Electrons on a model cubic lattice start in two Bloch states, and disorder scatters them out. Each site energy is drawn uniformly from a range of width $W$. How large is $W$? The point where the purple and orange lines cross is enough to tell.

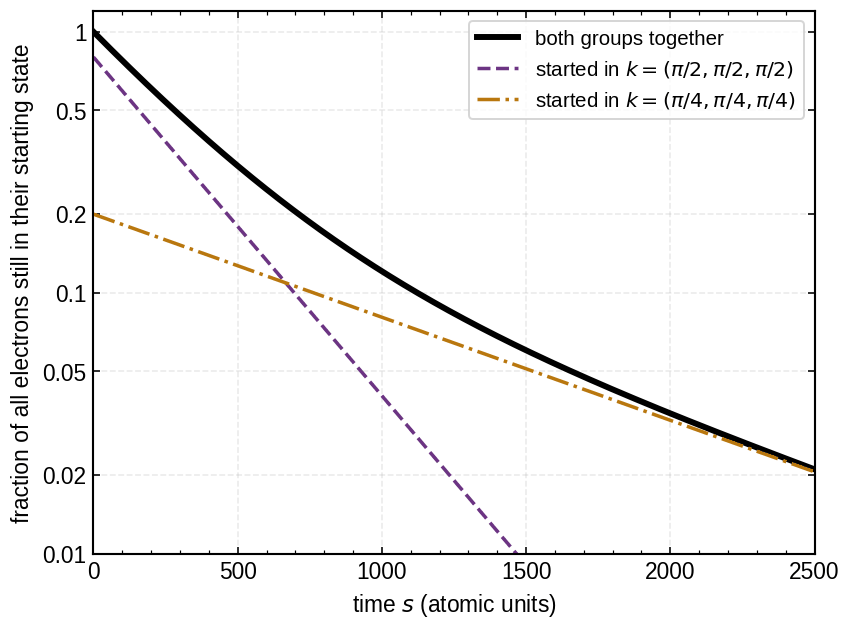

To lowest order in the disorder, which is how these curves were calculated, a state empties at the rate

$$\Gamma=\frac{\pi W^2}{6}\,\rho,$$

where $\rho$ is the density of states per site, for one spin, at the electron's energy. It counts the states available to scatter into. For this lattice, $\rho=3.57$ per hartree for the purple group and $1.09$ for the orange.

**Readings.** At $s=0$ the lines start at $0.80\pm0.02$ and $0.20$, a ratio of $4.0\pm0.1$. They cross at $s_\times=670\pm20$ atomic units.

**Estimate.** By the crossing, faster scattering has used up the purple group's fourfold lead:

$$(\Gamma_{\rm purple}-\Gamma_{\rm orange})\,s_\times=\ln 4.$$

Both groups feel the same $W$, so

$$W^2=\frac{6\ln4}{\pi\,s_\times\,(3.57-1.09)}=\frac{8.32}{\pi\times670\times2.48}=1.59\times10^{-3},$$

which gives $W=0.0399$ hartree.

**Uncertainty.** The crossing time contributes 3% to $W^2$. The starting ratio contributes 1.8%, because an error of 0.1 in 4.0 changes $\ln4=1.39$ by only 0.025. Together they make 3.5%, and the square root halves this:

$$W=0.0399\pm0.0007\ \text{hartree}.$$

**Check.** The crossing fixes only the difference between two rates. One slope alone is a separate test. With this $W$, $\Gamma_{\rm purple}=2.98\times10^{-3}$ hartree, so the purple line should fall from 0.80 to 0.01 in a time $\ln 80/\Gamma_{\rm purple}\approx1470$, give or take 50. Follow it down to the bottom edge of the plot and read off where it leaves.